# Scaling of the screened pole for one electron–hole pair

Take a single electron–hole pair of energy $\Delta$, treated as a boson, with Coulomb coupling $B$. In the direct random-phase approximation, screening raises its pole from $\Delta$ to $\Omega=\sqrt{\Delta(\Delta+2B)}$ and lowers the residue from 1 to $\Delta/\Omega$. Direct ring coupled cluster gives the same $\Omega$ through an amplitude $t$, with $-1<t<0$. The ket alone yields a residue $1+t$; including the bra amplitude gives the exact $(1+t)/(1-t)$.

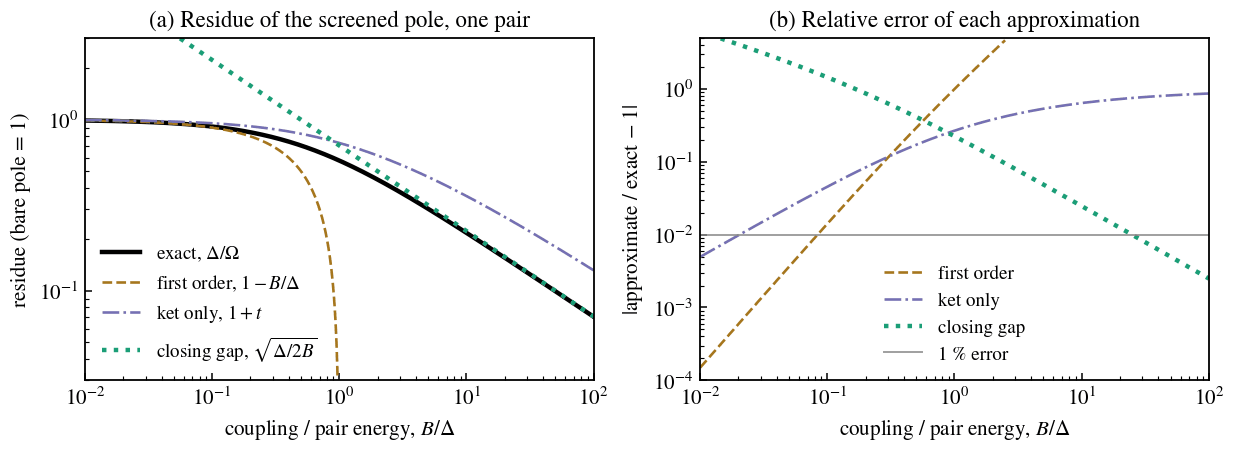

**1. What does the ket-only residue miss at weak coupling?**

Compare slopes at the left of panel (b). Per decade of $B/\Delta$, the dashed error climbs two decades and the dash-dotted one only one. The first-order formula is therefore wrong from second order on, while the ket-only residue is already wrong at first order. Its error at the left edge is about 0.005 for $B/\Delta=0.01$, a coefficient of one half. The ket supplies half of the first-order reduction, and the bra must supply the rest. Although $t$ solves a nonlinear equation to all orders, the plain linear formula is more accurate until the two curves cross.

**2. Would a test of the exponent expose the missing bra amplitude at strong coupling?**

No. At the right of panel (a) the dash-dotted curve turns nearly parallel to the black one, but stays above it. The ratio of the two residues is $1-t=1+|t|$, so the dash-dotted error in panel (b) is $|t|$ itself. It is heading for 1, which means a residue too large by a factor approaching 2. The power law survives and the prefactor does not.

**3. Start where the dotted error meets the grey line, and cut $\Delta$ to a quarter at fixed $B$. What happens to the residue and to $\Omega$?**

The cut moves you to the right by a factor of 4 in $B/\Delta$. From the crossing onwards $\sqrt{\Delta/2B}$ holds to 1 % or better, so the residue halves to within about a percent. Since $\Omega=\Delta/\text{residue}$, the screened pole also falls by a factor of $4/2=2$. A bare pole would have fallen by 4: screening turns a linear closing of the gap into a square-root one.

**4. A new one-pair calculation reports only $t=-0.2$. Where is its screened pole, in units of $\Delta$?**

Because the dash-dotted error equals $|t|$, find the height 0.2 on that curve in panel (b). Carry its abscissa over to the black curve in panel (a), where the residue is about two thirds. Hence $\Omega\approx1.5\,\Delta$. The amplitude confirms it: $(1-0.2)/(1+0.2)=2/3$. Your abscissa can be tested too, since $1+2B/\Delta$ must equal $(\Omega/\Delta)^2=2.25$.